# How steep is the doping at the junction?

A p-n junction has $N_a = 1.5\times10^{18}$ cm⁻³ deep in the p side and $N_d = 1.0\times10^{17}$ cm⁻³ deep in the n side. Between them the net doping follows

$$N(x) = \frac{N_d-N_a}{2} + \frac{N_d+N_a}{2}\tanh\frac{x}{L_g}.$$

The black dots come from a numerical solution of the Poisson equation, mobile carriers included, for a model semiconductor close to In₀.₅₃Ga₀.₄₇As at 325 K. Each dot turns the slope of $1/C_j^2$ against reverse bias into an apparent doping $N_\text{app}$, where $C_j$ is the capacitance per area. The coloured curves give the same quantity for sharp depletion edges.

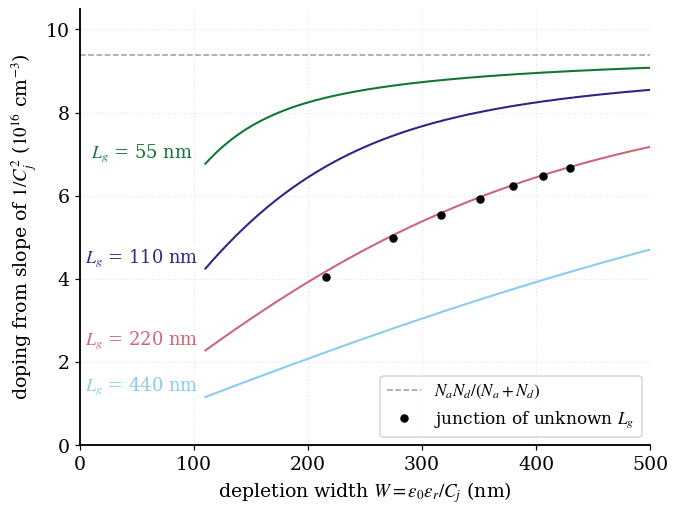

**What is the gradient $a = dN/dx$ at the point where the net doping changes sign?**

- **A.** $2.1\times10^{21}$ cm⁻⁴
- **B.** $4.8\times10^{21}$ cm⁻⁴
- **C.** $8.4\times10^{21}$ cm⁻⁴
- **D.** $3.6\times10^{22}$ cm⁻⁴

## Answer: C

The slope of $1/C_j^2$ senses the doping at the two moving edges of the depletion region, combined as

$$\frac{1}{N_\text{app}} = \frac{1}{|N_\text{p edge}|} + \frac{1}{N_\text{n edge}}.$$

When the region is narrow compared with the grading, the doping inside it is nearly linear. The edges then sit at equal distances $W/2$ from the sign change, each with net doping of magnitude $aW/2$, so

$$N_\text{app} \approx \frac{aW}{4}.$$

The dots begin too far right for this limit, but they select one curve of the family. The leftmost dots lie slightly below it, by far less than the distance to any neighbouring curve. Follow that curve down to its left end, at $W = 110$ nm, where it reads about $2.3\times10^{16}$ cm⁻³:

$$a \approx \frac{4\times 2.3\times10^{16}}{1.10\times10^{-5}} \approx 8.4\times10^{21}\ \text{cm}^{-4}.$$

Is the curve still linear enough there? Proportionality would take it to 4.6 on the vertical scale at twice the width, 220 nm. It reaches about 4.3, a shortfall of some 7 %, and the departure at 110 nm is smaller still.

## Where the other values come from

**A** is $N_\text{app}/W$ at the same left end, without the factor 4. It treats the apparent doping as the net doping at a distance $W$ from the junction. In fact each edge is only $W/2$ away, and combining two equal edge dopings halves the result again.

**B** uses the right factor on the wrong slope. From the first dot to the last, $N_\text{app}$ rises by about $2.6\times10^{16}$ cm⁻³ over 215 nm; four times that slope gives $4.8\times10^{21}$ cm⁻⁴. But the dots lie where the curve is already bending towards the dashed line. The n-side edge is running into nearly uniform doping, so further widening raises $N_\text{app}$ more slowly.

**D** is $(N_a+N_d)/(2L_g)$, with $L_g$ taken from the label of the selected curve. This is a real gradient of the profile, its steepest, but it belongs to $x=0$. There the net doping is $-7\times10^{17}$ cm⁻³, still firmly p-type. The sign changes further towards the n side, where $\tanh(x/L_g) = 0.875$ and the gradient has dropped by the factor $1-0.875^2 = 0.234$. Multiplying D by this factor gives $8.5\times10^{21}$ cm⁻⁴, which agrees with C within the reading accuracy.

The step from dots to gradient relies on the tanh profile. Over the biases used, the depletion edges never come close to the sign change, so the dots report the doping further out and the assumed profile carries that information inward. A differently shaped profile with the same doping at those edges could have another gradient at its centre.

The calculation behind this took 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
